An electron can switch between two states, a spacing $D$ apart, by emitting or absorbing a photon of energy $\omega$; the coupling matrix element is $M$. If both states are filled, the Pauli principle forbids the switch, and the energy lowering that each electron would have had alone is lost. This loss is the blocking energy. In this model it can be found by second-order perturbation theory or by diagonalizing a matrix with up to seven photons ("exact" below).

**Problem.** When may the second-order formula be used, and what replaces it at $D=\omega$?

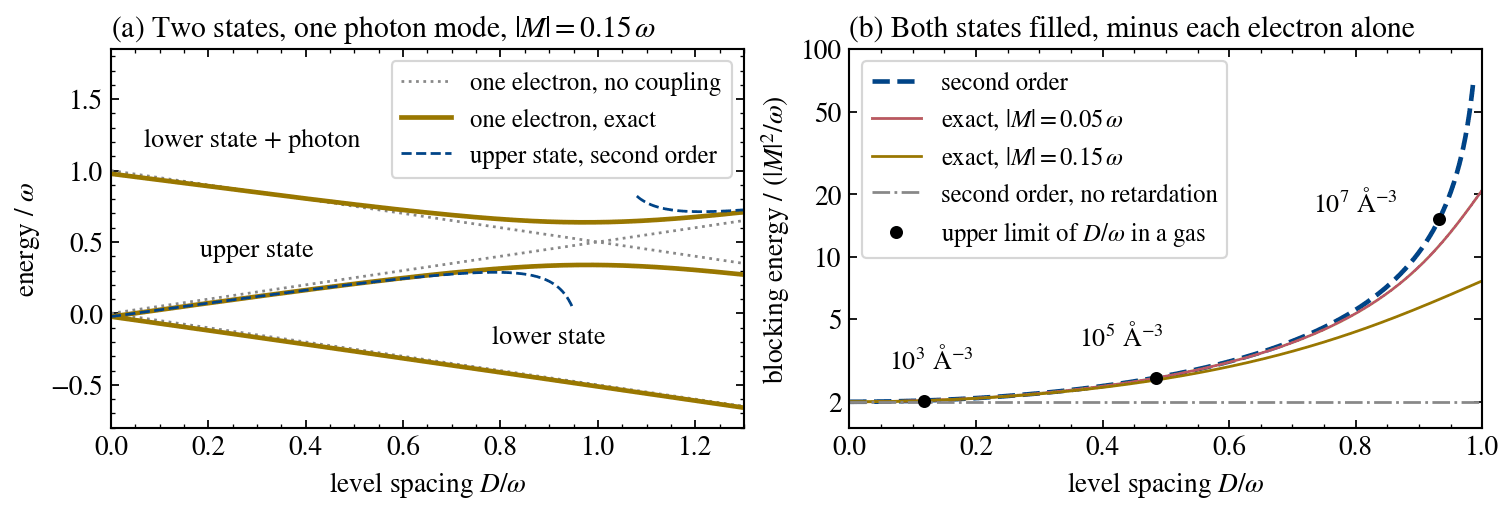

**Step 1: Build the formula.** Second order divides $|M|^2$ by the energy difference to each virtual state. Alone, the upper electron is lowered by $|M|^2/(\omega-D)$ and the lower one by $|M|^2/(\omega+D)$. The blocking energy is the sum:

$$B=\frac{2\omega|M|^2}{\omega^2-D^2}.$$

**Step 2: Test it at $D=0.8\,\omega$.** The formula gives $2/(1-0.64)=5.6$ in the units of panel (b). There the salmon curve lies at about 5.3, the olive one at about 4.4. The formula is thus about 5% too high for the weak coupling and over 25% too high for the strong one. The number to check beforehand is $|M|/(\omega-D)$, here 0.25 and 0.75. It must be small, so a small $|M|$ alone is no guarantee.

**Step 3: Change the method at $D=\omega$.** "Upper state" and "lower state + photon" now have the same energy, $0.5\,\omega$, so they must be mixed before anything else is done:

$$\begin{pmatrix}0.5\,\omega & |M|\\ |M| & 0.5\,\omega\end{pmatrix}\;\Rightarrow\; E=0.5\,\omega\pm|M|.$$

Check this in panel (a): measure the vertical gap between the two upper solid curves at $D=\omega$ and halve it. You should recover the coupling in the panel's title.

The upper electron is therefore lowered by about $|M|$, not by a multiple of $|M|^2$. The right edge of panel (b) confirms it once the units are undone:

- salmon: $21\times0.05^2\,\omega\approx0.053\,\omega$
- olive: $7.7\times0.15^2\,\omega\approx0.17\,\omega$

Tripling the coupling roughly triples the energy; a second-order law would give a factor of nine. The small excess over $|M|$ comes from the states left out of the $2\times2$ matrix.

**Step 4: Choose the settings for an electron gas.** For fixed wave vectors, $|M|$ shrinks as $1/\sqrt V$ with the volume $V$, while $D/\omega$ stays below the black dot for the given density. The test number of step 2 then goes to zero, and the dashed curve is the right choice even at the last dot.

Dropping $D^2$ from the denominator, which neglects retardation, is a separate approximation. Its worst error for one pair of states is the height of a dot above the dash-dotted line: hardly visible at $10^3$ Å$^{-3}$, but a factor of more than seven at $10^7$ Å$^{-3}$. Making the coupling weaker doesn't repair that.